\section*{The common amplitude}

\textbf{Student.} A filled $2p$ subshell, in a silicon atom say, is spherical. Why should its photoelectrons prefer any direction?

\textbf{Lecturer.} Because the light supplies an axis. Take linear polarisation along $z$, and let $\theta$ be the angle between $z$ and the electron's momentum. For a subshell of orbital angular momentum $l$ we shall find, by two methods, a differential cross section proportional to
\begin{equation}\label{eq:form}
I(\theta)=\frac{b_0}{4\pi}\left[1+\beta P_2(\cos\theta)\right],
\end{equation}
where $P_K$ is a Legendre polynomial, $b_0$ is the integral of $I$ over directions, and $\beta$ is the Cooper--Zare asymmetry parameter,
\begin{equation}\label{eq:cz}
\beta=\frac{l(l-1)R_-^2+(l+1)(l+2)R_+^2-6l(l+1)R_+R_-\cos\Delta}{(2l+1)\left[lR_-^2+(l+1)R_+^2\right]}.
\end{equation}
There are three premises. The light acts in first order through the electric dipole operator $z$. One nonrelativistic electron moves in a real, spin-independent central potential, the other electrons being spectators. The $2l+1$ orbitals $v(r)Y_{lm}/r$, with $v$ real, are populated equally and incoherently.

\textbf{Student.} The minus sign means nothing until you define $R_\pm$ and $\Delta$.

\textbf{Lecturer.} Let the electron leave with energy $\varepsilon$ and wave number $k$ from a core of charge number $Z$, and put $\eta=-Z/(ka_0)$, with $a_0$ the Bohr radius. The real, energy-normalised radial functions behave at large $r$ as
\begin{equation}
u_L(r)\propto\sin\left(kr-\tfrac12L\pi-\eta\ln 2kr+\delta_L\right),
\end{equation}
with a positive factor independent of $L$. The phase $\delta_L$ is the Coulomb phase $\arg\Gamma(L+1+i\eta)$ plus a short-range part. Define $R_L=\int_0^\infty u_L\,r\,v\,dr$, let the subscripts $\pm$ stand for $L=l\pm1$, and put $\Delta=\delta_+-\delta_-$. Reversing the sign of one $u_L$ reverses $R_L$ and shifts $\delta_L$ by $\pi$, so $R_+R_-\cos\Delta$ is unchanged.

An electron detected along $\hat{\mathbf k}$ is described by the scattering state with incoming spherical waves,
\begin{equation}\label{eq:wave}
\psi^{(-)}_{\mathbf k}=\sum_{LM}i^Le^{-i\delta_L}\frac{u_L(r)}{r}Y_{LM}(\hat{\mathbf r})Y_{LM}^*(\hat{\mathbf k}).
\end{equation}
The matrix element of $z$ from orbital $m$ to this state is
\begin{equation}\label{eq:amp}
f_m=\sum_{LM}a_LY_{LM}(\hat{\mathbf k})\langle LM|\cos\theta_r|lm\rangle,\qquad a_L=(-i)^Le^{i\delta_L}R_L,
\end{equation}
where $\theta_r$ is the polar angle of $\mathbf r$, and $I=\sum_m|f_m|^2/(2l+1)$. Since $(-i)^2=-1$,
\begin{equation}\label{eq:cross}
|a_\pm|^2=R_\pm^2,\qquad \mathrm{Re}\,(a_+a_-^*)=-R_+R_-\cos\Delta.
\end{equation}

\section*{First route: state multipoles}

\textbf{Student.} A $p$ electron can leave as a $d$ wave, whose square contains $P_4$. How can the sum stop at $P_2$?

\textbf{Lecturer.} Expand the outgoing density matrix in multipoles. With Condon--Shortley phases, the Wigner--Eckart theorem gives $M=m$ and
\begin{equation}
\langle Lm|\cos\theta_r|lm\rangle=(-1)^{L-m}\begin{pmatrix}L&1&l\\-m&0&m\end{pmatrix}d_L.
\end{equation}
Parity and the triangle rule select $L=l\pm1$, with reduced elements $d_+=\sqrt{l+1}$ and $d_-=-\sqrt l$. The unnormalised density matrix is diagonal in $m$, with elements
\begin{equation}
\rho_m(L,L')=\frac{a_La_{L'}^*d_Ld_{L'}}{2l+1}\begin{pmatrix}L&1&l\\-m&0&m\end{pmatrix}\begin{pmatrix}L'&1&l\\-m&0&m\end{pmatrix}.
\end{equation}
Its multipoles of rank $K$ therefore have component zero along $z$. Define them by
\begin{equation}
T_K(L,L')=\sqrt{2K+1}\sum_m(-1)^{L-m}\begin{pmatrix}L&L'&K\\m&-m&0\end{pmatrix}\rho_m(L,L').
\end{equation}
Racah's contraction of three $3j$ symbols reads, for $L,L'=l\pm1$,
\begin{multline}\label{eq:racah}
\sum_m(-1)^{L-m}\begin{pmatrix}L&L'&K\\m&-m&0\end{pmatrix}\begin{pmatrix}L&1&l\\-m&0&m\end{pmatrix}\begin{pmatrix}L'&1&l\\-m&0&m\end{pmatrix}\\
=-\begin{pmatrix}1&1&K\\0&0&0\end{pmatrix}\begin{Bmatrix}1&1&K\\L&L'&l\end{Bmatrix}.
\end{multline}
The $3j$ symbol on the right couples the two dipole operators. It vanishes for $K>2$ and for odd $K$, and equals $-1/\sqrt3$ for $K=0$ and $\sqrt{2/15}$ for $K=2$. Your rank 4 has cancelled in the sum over $m$.

\textbf{Student.} Those are multipoles of a state. I asked about angles.

\textbf{Lecturer.} The distribution is $I=\sum_{mLL'}\rho_m(L,L')Y_{Lm}Y_{L'm}^*$. Write $[L]=2L+1$ and use the product rule
\begin{equation}
Y_{Lm}Y_{L'm}^*=\frac{(-1)^m\sqrt{[L][L']}}{4\pi}\sum_K[K]\begin{pmatrix}L&L'&K\\m&-m&0\end{pmatrix}\begin{pmatrix}L&L'&K\\0&0&0\end{pmatrix}P_K.
\end{equation}
The sum over $m$ now forms $T_K$, so each multipole feeds the polynomial of its own rank. With \eqref{eq:racah} and $(-1)^L=-(-1)^l$ we get $4\pi I=b_0+b_2P_2$, where
\begin{equation}
b_K=\frac{1}{2l+1}\sum_{LL'}g_K(L,L')\,a_La_{L'}^*,\qquad g_K=[K]\begin{pmatrix}1&1&K\\0&0&0\end{pmatrix}d_Ld_{L'}\,t_Kw_K,
\end{equation}
\begin{equation}
t_K=(-1)^l\sqrt{[L][L']}\begin{pmatrix}L&L'&K\\0&0&0\end{pmatrix},\qquad w_K=\begin{Bmatrix}1&1&K\\L&L'&l\end{Bmatrix}.
\end{equation}
For $K=0$ the triangle rule forces $L=L'$. Then $t_0=-\sqrt{[L]}$ and $w_0=1/\sqrt{3[L]}$, so $g_0=d_L^2/3$ and
\begin{equation}\label{eq:b0}
b_0=\frac{lR_-^2+(l+1)R_+^2}{3(2l+1)}.
\end{equation}

\textbf{Student.} The phases have dropped out. Where is the interference?

\textbf{Lecturer.} In rank 2, which can connect $l-1$ with $l+1$. Here $g_2=\sqrt{10/3}\,d_Ld_{L'}t_2w_2$, and the closed forms of the symbols give
\begin{equation}
\begin{array}{c|ccc}
L,L'&t_2&w_2&g_2\\ \hline
+,+&\sqrt{\frac{(l+1)(l+2)(2l+3)}{(2l+1)(2l+5)}}&\sqrt{\frac{(l+2)(2l+5)}{30(l+1)(2l+1)(2l+3)}}&\frac{(l+1)(l+2)}{3(2l+1)}\\[2ex]
-,-&\sqrt{\frac{l(l-1)(2l-1)}{(2l-3)(2l+1)}}&\sqrt{\frac{(l-1)(2l-3)}{30l(2l-1)(2l+1)}}&\frac{l(l-1)}{3(2l+1)}\\[2ex]
+,-&-\sqrt{\frac{3l(l+1)}{2(2l+1)}}&\frac{1}{\sqrt{5(2l+1)}}&\frac{l(l+1)}{2l+1}
\end{array}
\end{equation}
For $l=0$ the last two rows are absent. The mixed row occurs twice, once for each order of $L$ and $L'$, so \eqref{eq:cross} yields
\begin{equation}
b_2=\frac{l(l-1)R_-^2+(l+1)(l+2)R_+^2-6l(l+1)R_+R_-\cos\Delta}{3(2l+1)^2}.
\end{equation}
The ratio $\beta=b_2/b_0$ is \eqref{eq:cz}.

\section*{Second route: gradients of harmonic functions}

\textbf{Student.} One wrong sign in that table would spoil it. Can you do without coupling coefficients?

\textbf{Lecturer.} Yes. Equation \eqref{eq:amp} tells us to split $\cos\theta_r\,Y_{lm}$ into spherical harmonics of definite degree $L$, multiply each part by $a_L$, and evaluate the sum at $\hat{\mathbf k}$. Laplace's equation does the splitting. Write $Y=Y_{lm}$, let $\mathbf n$ be the radial unit vector, and let $\nabla_\Omega$ be the gradient on the unit sphere. Both $r^lY$ and $r^{-l-1}Y$ are harmonic for $r>0$, and so are the Cartesian components of their gradients,
\begin{align}
\nabla(r^lY)&=r^{l-1}\left[l\,\mathbf nY+\nabla_\Omega Y\right],\\
\nabla(r^{-l-1}Y)&=-r^{-l-2}\left[(l+1)\,\mathbf nY-\nabla_\Omega Y\right].
\end{align}
A harmonic function proportional to $r^L$ or $r^{-L-1}$ has an angular part of degree $L$. The first bracket thus has degree $l-1$ and the second has degree $l+1$. Their sum is $(2l+1)\mathbf nY$, which is the required splitting.

Weight the brackets with $a_-$ and $a_+$, divide by $2l+1$, and take the $z$ component at $\hat{\mathbf k}$. That component of $\nabla_\Omega Y$ is $-\sin\theta\,\partial_\theta Y$, so
\begin{equation}\label{eq:fm}
f_m=C\cos\theta\,Y_{lm}-D\sin\theta\,\partial_\theta Y_{lm},
\end{equation}
\begin{equation}
C=\frac{(l+1)a_++l\,a_-}{2l+1},\qquad D=\frac{a_--a_+}{2l+1}.
\end{equation}

\textbf{Student.} You still have to sum over $m$, and now there are derivatives in the sum.

\textbf{Lecturer.} Apply the addition theorem to two directions on one meridian:
\begin{equation}\label{eq:add}
\frac{4\pi}{2l+1}\sum_mY_{lm}(\theta,\phi)Y_{lm}^*(\theta',\phi)=P_l\big(\cos(\theta-\theta')\big).
\end{equation}
For small $\theta-\theta'$ the right side is $1-\tfrac14l(l+1)(\theta-\theta')^2+\dots$. At $\theta'=\theta$ its value is 1, its first derivatives vanish, and its mixed second derivative is $l(l+1)/2$. These are the three sums needed to square \eqref{eq:fm}. The cross term between $C$ and $D$ drops out, leaving
\begin{equation}\label{eq:two}
4\pi I=S_\parallel\cos^2\theta+S_\perp\sin^2\theta,\qquad S_\parallel=|C|^2,\quad S_\perp=\tfrac12l(l+1)|D|^2.
\end{equation}
By \eqref{eq:cross},
\begin{align}
(2l+1)^2S_\parallel&=(l+1)^2R_+^2+l^2R_-^2-2l(l+1)R_+R_-\cos\Delta,\\
(2l+1)^2S_\perp&=\tfrac12l(l+1)\left[R_+^2+R_-^2+2R_+R_-\cos\Delta\right].
\end{align}
Substituting $\cos^2\theta=(1+2P_2)/3$ in \eqref{eq:two} gives \eqref{eq:form} with
\begin{equation}\label{eq:ratio}
b_0=\frac{S_\parallel+2S_\perp}{3},\qquad \beta=\frac{2(S_\parallel-S_\perp)}{S_\parallel+2S_\perp}.
\end{equation}
Multiply the numerator and denominator of $\beta$ by $(2l+1)^2$. In the denominator the interference cancels and $(2l+1)[lR_-^2+(l+1)R_+^2]$ remains. In the numerator $R_+^2$ has the coefficient $2(l+1)^2-l(l+1)=(l+1)(l+2)$, $R_-^2$ has $2l^2-l(l+1)=l(l-1)$, and $R_+R_-\cos\Delta$ has $-6l(l+1)$. We recover both \eqref{eq:b0} and \eqref{eq:cz}.

Since $S_\parallel$ and $S_\perp$ are nonnegative, \eqref{eq:ratio} also proves $-1\le\beta\le2$. For an $s$ shell $S_\perp=0$, so $\beta=2$ wherever $R_+\ne0$.

\section*{What each route assumes}

\textbf{Student.} Does the shorter route assume less physics?

\textbf{Lecturer.} No, both rest on the three premises. The first route treats $z$ as a tensor of rank 1 and needs one consistent phase convention for the reduced elements and the $3j$ and $6j$ symbols. Equal populations enter as the constant weight $1/(2l+1)$, which lets us perform the contraction \eqref{eq:racah}. That step uses rotational properties alone, so the form \eqref{eq:form} holds for any complex $a_\pm$ independent of $m$. The central field supplies their values, with one real integral and one phase per channel.

The second route uses the spatial form of the problem: the orbitals are spherical harmonics, and the operator is $r$ times a component of $\mathbf n$. Equal populations enter through the addition theorem \eqref{eq:add}. That sum is invariant under a unitary change of basis within the subshell, so no phase convention for the $Y_{lm}$ is needed.

\textbf{Student.} And if the populations are unequal?

\textbf{Lecturer.} Then neither sum rule applies. Populate the $m=0$ orbital of a $p$ shell alone, and set $R_-=0$. The distribution is proportional to $P_2^2=\tfrac15+\tfrac27P_2+\tfrac{18}{35}P_4$, and your rank 4 survives.

\textbf{Student.} Both routes also share \eqref{eq:cross}. Their agreement cannot test its sign.

\textbf{Lecturer.} Then test it separately. For $l=1$, with $x=R_+/R_-$ and $c=\cos\Delta$, \eqref{eq:cz} becomes
\begin{equation}\label{eq:p}
\beta=\frac{2x(x-2c)}{1+2x^2}.
\end{equation}
Take $\eta=\delta_L=0$ and $u_L\propto rj_L(kr)$, with $j_L$ a spherical Bessel function, so that \eqref{eq:wave} is a plane wave. Our algebra holds for any real $v$, so choose the trial orbital $re^{-r^2/2}Y_{1m}$ in dimensionless units. Its Fourier transform is proportional to $ke^{-k^2/2}Y_{1m}(\hat{\mathbf k})$, and multiplication by $z$ becomes $i\,\partial/\partial k_z$. Along the $z$ axis the amplitude is therefore proportional to $(1-k^2)e^{-k^2/2}$. It vanishes at $k=1$, which requires $\beta=-1$ there.

The radial integrals $\int_0^\infty j_L(kr)\,r^4e^{-r^2/2}dr$ equal $\sqrt{\pi/2}\,e^{-k^2/2}$ times $k^2$ for $L=2$ and times $3-k^2$ for $L=0$. At $k=1$ we have $x=1/2$ and $c=1$, and \eqref{eq:p} gives $-1$. The opposite sign of the interference term would give $5/3$.

\section*{Ionisation and detachment from a $p$ shell}

\textbf{Student.} What does this give for the $2p$ subshell we began with?

\textbf{Lecturer.} Take a central-field model of it with $Z=1$ at $\varepsilon=20$ eV. Assume $x=3$ and a short-range phase difference, $d$ minus $s$, of $-1$ rad; the results belong to this model and are not data on silicon. Here $\eta=-0.825$. The recurrence of the gamma function gives the Coulomb phase difference $\arctan\eta+\arctan(\eta/2)=-1.08$ rad. Hence $\Delta=-2.08$ rad and $\beta=1.26$. The intensity along the polarisation is $(1+\beta)/(1-\beta/2)=6.06$ times that at right angles to it. At $\theta=54.7$ degrees, where $P_2=0$, the intensity is independent of $\beta$.

\textbf{Student.} Near threshold the centrifugal barrier should suppress the $d$ wave. Doesn't $\beta$ start from zero?

\textbf{Lecturer.} That argument needs a short-range potential, a premise which the charged core violates. Consider instead detachment from a negative ion, with $Z=0$ and a potential that vanishes beyond a finite radius and has no bound state or resonance at zero energy. Wigner's threshold law then gives $R_L\propto k^{L+1/2}$, and we can choose the signs of the $u_L$ so that $\delta_L\to0$. If neither leading coefficient vanishes, $x=A\varepsilon$ to leading order, with $A$ a constant.

Now define a model by keeping $x=A\varepsilon$ at all energies, with $A>0$ and a constant $c$ in $0<c\le1$. From \eqref{eq:p},
\begin{equation}
\frac{d\beta}{dx}=\frac{4(2cx^2+x-c)}{(1+2x^2)^2}.
\end{equation}
So $\beta$ starts at zero and falls to a minimum,
\begin{equation}
\beta_{\min}=\frac{1-\sqrt{1+8c^2}}{2}\quad\text{at}\quad x=\frac{\sqrt{1+8c^2}-1}{4c}.
\end{equation}
It then crosses zero at $x=2c$ and tends to 1. For assumed values $A=0.5$ eV$^{-1}$ and $c=0.9$, the minimum is $-0.867$ at $0.964$ eV, and the zero lies at $3.6$ eV.

\textbf{Student.} So the dip need not reach $-1$, and the limit 1 uses a threshold law far from threshold.

\textbf{Lecturer.} Both follow. The dip reaches $-1$ when $c=1$, at $A\varepsilon=1/2$, where the $s$ and $d$ contributions to $C$ cancel. The limit 1 is the value of \eqref{eq:p} for a pure $d$ wave, and it is approached at high energy because the model assumes that $R_+/R_-$ grows without bound.

Compare $c=1$ with $c=0.9$ and $c=1/2$ in the plot of $\beta$ against energy for this detachment model, with $A=0.5$ eV$^{-1}$ held fixed. Only the curve for $c=1$ touches $-1$; as $c$ decreases, the dip becomes shallower and both the minimum and the zero move to lower energy. All three curves start from zero at threshold, where the $s$ wave dominates, and approach the $d$-wave value 1 at high energy.

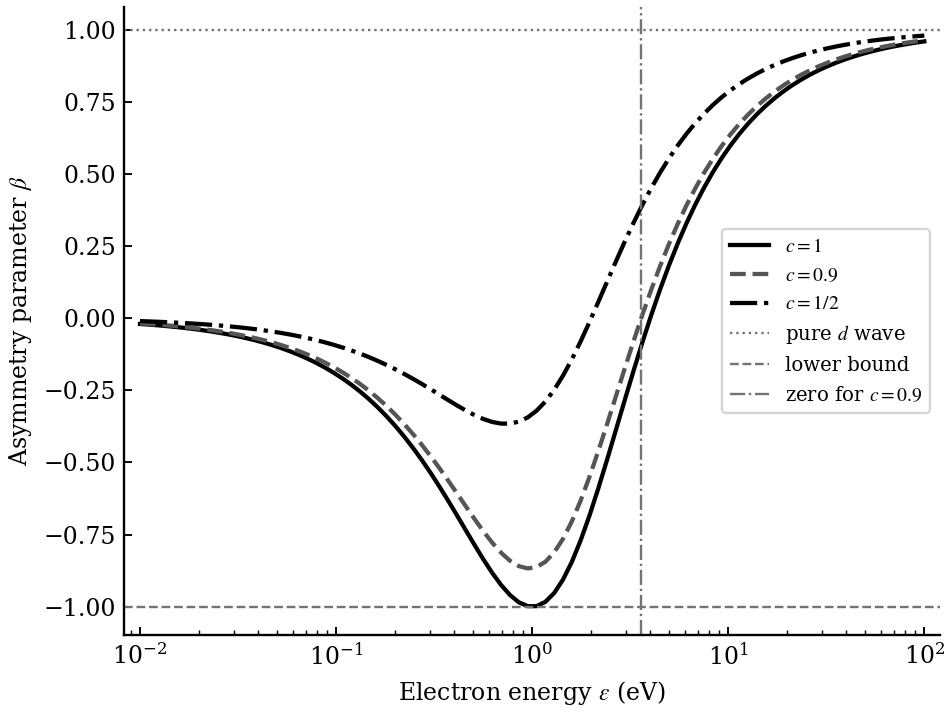

